# Junction growth limited by interfacial shear strength

**Premises and conventions.** A wire is pressed on a pad by a constant normal force $W$ and loaded along the interface by a tangential force of magnitude $Q$. The real contact area is $A$. The mean pressure $p=W/A$ is positive in compression, and $\tau=Q/A$ is the magnitude of the mean shear stress. Inertia of the contact zone, elastic strain, work hardening and adhesion under tension are left out. Three rules define the model:

1. An admissible state obeys $p^2+B\tau^2\le p_0^2$, with constants $p_0>0$ and $B>0$.
2. The area grows when this is needed to keep the state admissible, and then by just enough to give equality. Otherwise it stays constant, so it never shrinks.
3. The interface carries at most $\tau_i=f\,k$, where $k=p_0/\sqrt B$ and $0<f<1$.

Before tangential loading the contact has yielded under $W$ alone.

## Problem 1. Where the quadratic yield law comes from

A uniform element of an isotropic metal carries the stresses $\sigma_{zz}=-p$ and $\sigma_{xz}=\sigma_{zx}=\tau$, and all other components vanish. Its yield stress in uniaxial compression is $Y$.

(a) Find the yield condition according to von Mises.
(b) Find it according to Tresca.
(c) Identify $p_0$, $B$ and the bulk shear limit in both cases.

### Solution 1

(a) The trace of the stress tensor is $-p$, so the deviator is $s_{ij}=\sigma_{ij}+\tfrac13p\,\delta_{ij}$. Its diagonal elements are $p/3$, $p/3$ and $-2p/3$, and its two off-diagonal elements equal $\tau$. Hence

$$s_{ij}s_{ij}=\frac{p^2}{9}+\frac{p^2}{9}+\frac{4p^2}{9}+2\tau^2=\frac{2p^2}{3}+2\tau^2 .$$

The von Mises condition $\tfrac32 s_{ij}s_{ij}=Y^2$ becomes

$$p^2+3\tau^2=Y^2 .$$

(b) One principal stress is zero. The other two are the eigenvalues of the $x$–$z$ block,

$$\sigma_\pm=-\frac p2\pm\sqrt{\frac{p^2}{4}+\tau^2}.$$

Their product is $-\tau^2$, so for $\tau>0$ they have opposite signs and zero lies between them. The largest difference of principal stresses is therefore $\sigma_+-\sigma_-=\sqrt{p^2+4\tau^2}$. Tresca's condition sets it equal to $Y$:

$$p^2+4\tau^2=Y^2 .$$

(c) Both conditions have the form $p^2+B\tau^2=p_0^2$ with $p_0=Y$. The coefficient is $B=3$ for von Mises and $B=4$ for Tresca. Setting $p=0$ gives the largest shear stress that the bulk can carry,

$$k=\frac{p_0}{\sqrt B},$$

which is $Y/\sqrt3$ or $Y/2$. In a contact the stress is not that of a free uniform element. The model keeps the quadratic form for the mean stresses and treats $p_0$ and $B$ as two independent parameters.

## Problem 2. Area under a combined load

The interface is for the moment taken as strong enough to transmit every force $Q$ considered.

(a) Find the area $A_0$ before tangential loading.
(b) Find $A(Q)$ when $Q$ rises from zero at constant $W$.
(c) Find the leading term of the growth at small $Q/W$.

### Solution 2

(a) With $\tau=0$ the yield condition gives $p=p_0$. The normal force balance then yields

$$A_0=\frac{W}{p_0}.$$

(b) If the area stayed at $A_0$, the pressure would remain $p_0$, and any $\tau>0$ would make $p^2+B\tau^2$ exceed $p_0^2$. Rule 2 therefore requires growth from the start. Substituting $p=W/A$ and $\tau=Q/A$ in the equality gives

$$\frac{W^2+BQ^2}{A^2}=p_0^2 ,$$

and hence

$$A(Q)=\frac{\sqrt{W^2+BQ^2}}{p_0},\qquad \frac{A}{A_0}=\sqrt{1+B\left(\frac QW\right)^2}.$$

The right-hand side increases with $Q$, in agreement with the rule that the area does not shrink.

(c) Since $\sqrt{1+u}=1+u/2+O(u^2)$,

$$\frac{A}{A_0}-1=\frac B2\left(\frac QW\right)^2+O\!\left(\frac{Q^4}{W^4}\right).$$

The growth starts quadratically in the tangential force. Reversing the direction of the force leaves it unchanged.

## Problem 3. The stress path during growth

Let $s=\tau/k$ be the shear stress in units of the bulk limit.

(a) Express $s$ through $Q$ and show that it rises steadily towards 1.
(b) Derive the relative growth $dA/A$ caused by an increment $ds$.
(c) Integrate it from the unsheared state.

### Solution 3

(a) Dividing $Q$ by the area from Problem 2 gives $\tau=p_0Q/\sqrt{W^2+BQ^2}$, so

$$s=\frac{\sqrt B\,Q}{\sqrt{W^2+BQ^2}},\qquad
\frac{ds}{dQ}=\frac{\sqrt B\,W^2}{(W^2+BQ^2)^{3/2}}>0 .$$

As $Q\to\infty$, $s\to1$. At every finite $Q$ the denominator exceeds the numerator, so $s<1$. The growing area thus keeps the shear stress below the bulk limit while the force increases.

(b) Constant $W=pA$ implies

$$\frac{dA}{A}=-\frac{dp}{p}.$$

Differentiating the yield condition gives $p\,dp=-B\tau\,d\tau$. Because $\tau=sp_0/\sqrt B$, the product $B\tau\,d\tau$ equals $p_0^2\,s\,ds$. The yield condition also gives $p^2=p_0^2(1-s^2)$. Therefore

$$\frac{dA}{A}=\frac{p_0^2\,s\,ds}{p^2}=\frac{s\,ds}{1-s^2}.$$

(c) Integration from $0$ to $s$ gives

$$\ln\frac{A}{A_0}=-\frac12\ln(1-s^2),\qquad \frac{A}{A_0}=\frac{1}{\sqrt{1-s^2}} .$$

The coefficient $B$ has dropped out. At a given fraction of the bulk shear limit, the area ratio is the same for every $B$.

## Problem 4. The interface sets the limit

Rule 3 now applies: $\tau\le fk$ with $0<f<1$.

(a) Find the tangential force $Q_*$ at which a steadily rising load reaches the interfacial limit.
(b) Find the area $A_*$ at that point.
(c) Prove that no other history of tangential loading at the same constant $W$ gives a larger area.
(d) Show that $Q_*$ is also the largest force that the contact can transmit.

### Solution 4

(a) By Problem 3, $s$ rises steadily from 0 towards 1, so it passes the value $f$ at one finite force. Squaring $s=f$ gives

$$f^2(W^2+BQ_*^2)=BQ_*^2 ,$$

and solving for the force gives

$$Q_*=\frac{f\,W}{\sqrt{B(1-f^2)}} .$$

(b) Setting $s=f$ in the integrated growth law yields

$$\boxed{\frac{A_*}{A_0}=\frac{1}{\sqrt{1-f^2}}}$$

The pressure has then fallen to $p_*=p_0\sqrt{1-f^2}$.

(c) Consider any instant at which the area grows. Rule 2 gives equality in the yield condition, and rule 3 gives $B\tau^2\le f^2p_0^2$. Together they require

$$p^2=p_0^2-B\tau^2\ge p_0^2(1-f^2).$$

Since $A=W/p$, the area at that instant satisfies

$$A\le\frac{W}{p_0\sqrt{1-f^2}}=A_* .$$

Between such instants the area is constant, and its initial value $A_0$ is smaller than $A_*$. The bound therefore holds throughout any history. The steadily rising load of part (a) attains it, so the bound cannot be lowered.

(d) The interface transmits at most $fkA$. With $A\le A_*$,

$$Q\le fkA_*=f\,\frac{p_0}{\sqrt B}\,\frac{W}{p_0\sqrt{1-f^2}}=Q_* .$$

When the force reaches $Q_*$, the interface slips instead of carrying a larger force, and the growth ends.

## Problem 5. Growth under vibration

The transmitted tangential force is $Q(t)=\eta\,Q_*\sin\omega t$ with $0<\eta\le1$, starting at $t=0$ from the unsheared contact.

(a) Find the area during the first quarter period.
(b) Show that later cycles of the same amplitude add no area.
(c) For $f=$ 0.7, find the share of the greatest possible area gain that is obtained with $\eta=1/2$.

### Solution 5

(a) The force rises during the first quarter period, so the formula of Problem 2 applies. From Problem 4, $BQ_*^2/W^2=f^2/(1-f^2)$, and hence

$$\frac{A(t)}{A_0}=\sqrt{1+\frac{\eta^2f^2}{1-f^2}\sin^2\omega t}\, .$$

At the first peak the area ratio is

$$g(\eta)=\sqrt{1+\frac{\eta^2f^2}{1-f^2}} .$$

(b) After the first peak the area is $A=g(\eta)A_0$, and no later force exceeds $\eta Q_*$ in magnitude. The left-hand side of the yield condition is then

$$\frac{W^2+BQ(t)^2}{A^2}\le\frac{W^2+B\eta^2Q_*^2}{A^2}=p_0^2 .$$

Every state is admissible without further growth, so rule 2 keeps the area constant. For $\eta=1$ the left-hand side equals $p_0^2(1-f^2\cos^2\omega t)$, which touches the yield limit at the force peaks. In this model the final area depends on the largest force reached and not on the number of cycles.

(c) The requested share is

$$\frac{g(1/2)-1}{g(1)-1}.$$

For $f=$ 0.7 the two area ratios are $g(1/2)=$ 1.11 and $g(1)=$ 1.40. The share is 28.4 %. Half of the limiting force thus produces less than half of the limiting gain, in line with the quadratic start of the growth.

## Problem 6. How strongly the limit depends on the interface

Let $G(f)=(1-f^2)^{-1/2}$ be the limiting area ratio.

(a) Find the fraction $f$ needed for a prescribed $G$, and evaluate it for a doubled area.
(b) Find the relative sensitivity $G^{-1}\,dG/df$.
(c) Find the leading behaviour for a weak interface, $f\to0$, and for one approaching bulk strength, $f\to1$.

### Solution 6

(a) Squaring and inverting the definition gives $1-f^2=1/G^2$, so

$$f=\sqrt{1-\frac1{G^2}} .$$

For $G=2$ this is $f=\sqrt3/2=$ 0.866. An interface below this fraction cannot double the contact area at constant normal force.

(b) Differentiation gives

$$\frac{dG}{df}=\frac{f}{(1-f^2)^{3/2}},\qquad \frac1G\frac{dG}{df}=\frac{f}{1-f^2}.$$

At $f=$ 0.7, an increase of $f$ by 0.01 raises the limiting area by 1.37 % in linear order. Direct evaluation of $G$ at both fractions gives 1.41 %.

(c) For small $f$, expansion gives $G=1+f^2/2+O(f^4)$. For the other end put $u=1-f$. Then $1-f^2=2u-u^2$, and

$$G=\frac1{\sqrt{2u-u^2}}\simeq\frac1{\sqrt{2(1-f)}}\qquad(f\to1).$$

The limit grows without bound as the interface approaches bulk shear strength. The force $Q_*$ needed to reach it diverges as well, because it contains the same factor $(1-f^2)^{-1/2}$.

How does the largest possible area depend on the strength of the interface, and where do the two leading forms describe it? The plot shows $G(f)$ at constant normal force together with both forms; no value of $p_0$ or $B$ enters. The limit rises slowly for a weak interface and steeply near bulk strength, and each form approaches the full curve from below at its own end.

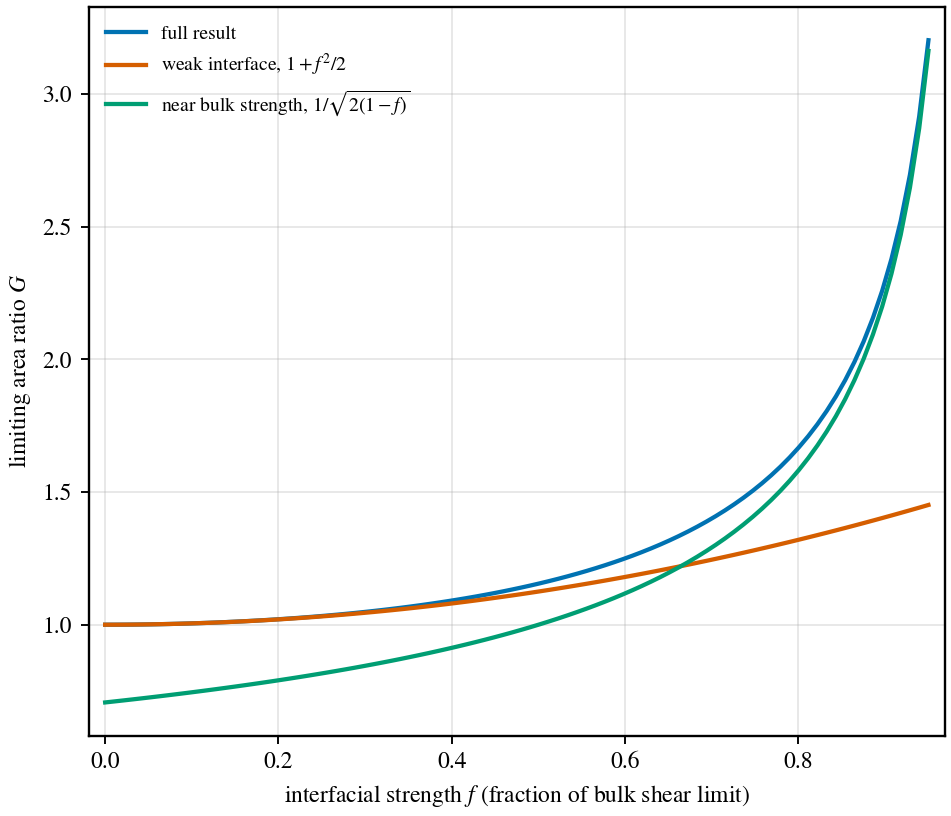

## Problem 7. Aluminium on aluminium with partly broken oxide

An aluminium wire is pressed on an aluminium pad with $W=$ 0.5 N. The oxide between them is partly broken, and the interface, averaged over the real contact area, carries at most the fraction $f=$ 0.7 of the bulk shear limit. The assumed contact parameters are $p_0=$ 300 MPa and $B=$ 10.

(a) Find the initial area and the largest area after tangential loading.
(b) Find the tangential force required, and verify the yield condition.
(c) State what changes if the assumed $B$ is replaced by the von Mises value 3 of Problem 1 at unchanged $p_0$ and $f$.
(d) Compare the limit with those for $f=$ 0.5 and $f=$ 0.9.

### Solution 7

(a) The initial area is

$$A_0=\frac W{p_0},$$

which is 1670 µm². The limiting ratio is $1/\sqrt{1-f^2}=$ 1.40. The largest area is therefore $A_*=$ 2330 µm², a gain of 40.0 %. The areas in µm² rest on the assumed $p_0$. The ratio follows from $f$ and the rules of the model, without a value for $p_0$ or $B$.

(b) The bulk shear limit of the model is $k=p_0/\sqrt B=$ 94.9 MPa, and the interface carries at most $fk=$ 66.4 MPa. The required force is

$$Q_*=\frac{fW}{\sqrt{B(1-f^2)}},$$

which is 0.155 N. At this force the mean pressure is $W/A_*=$ 214 MPa and the mean shear stress is $Q_*/A_*=$ 66.4 MPa. The combination $\sqrt{p^2+B\tau^2}$ equals 300 MPa, which is the assumed $p_0$. Both the yield condition and the interfacial limit are thus met with equality.

(c) Neither $A_0$ nor $G$ contains $B$, so both areas stay the same. The force is proportional to $1/\sqrt B$ and becomes 0.283 N. A smaller $B$ means a larger bulk shear limit at the same $p_0$, and the same fraction of it then corresponds to a larger force.

(d) The formulas of Problem 4 give, with the assumed $B=$ 10:

| $f$ | $A_*/A_0$ | $p_*/p_0$ | $Q_*/W$ |
|---|---|---|---|
| 0.5 | 1.15 | 0.866 | 0.183 |
| 0.7 | 1.40 | 0.714 | 0.310 |
| 0.9 | 2.29 | 0.436 | 0.653 |

The two steps in $f$ are equal, but the second adds more area than the first. This follows from $dG/df=f(1-f^2)^{-3/2}$, which increases with $f$.

**Final result.** At constant normal force, tangential loading of the aluminium contact with $f=$ 0.7 enlarges its real area by at most the factor

$$\frac{A_*}{A_0}=\frac1{\sqrt{1-f^2}},$$

that is, by the factor 1.40.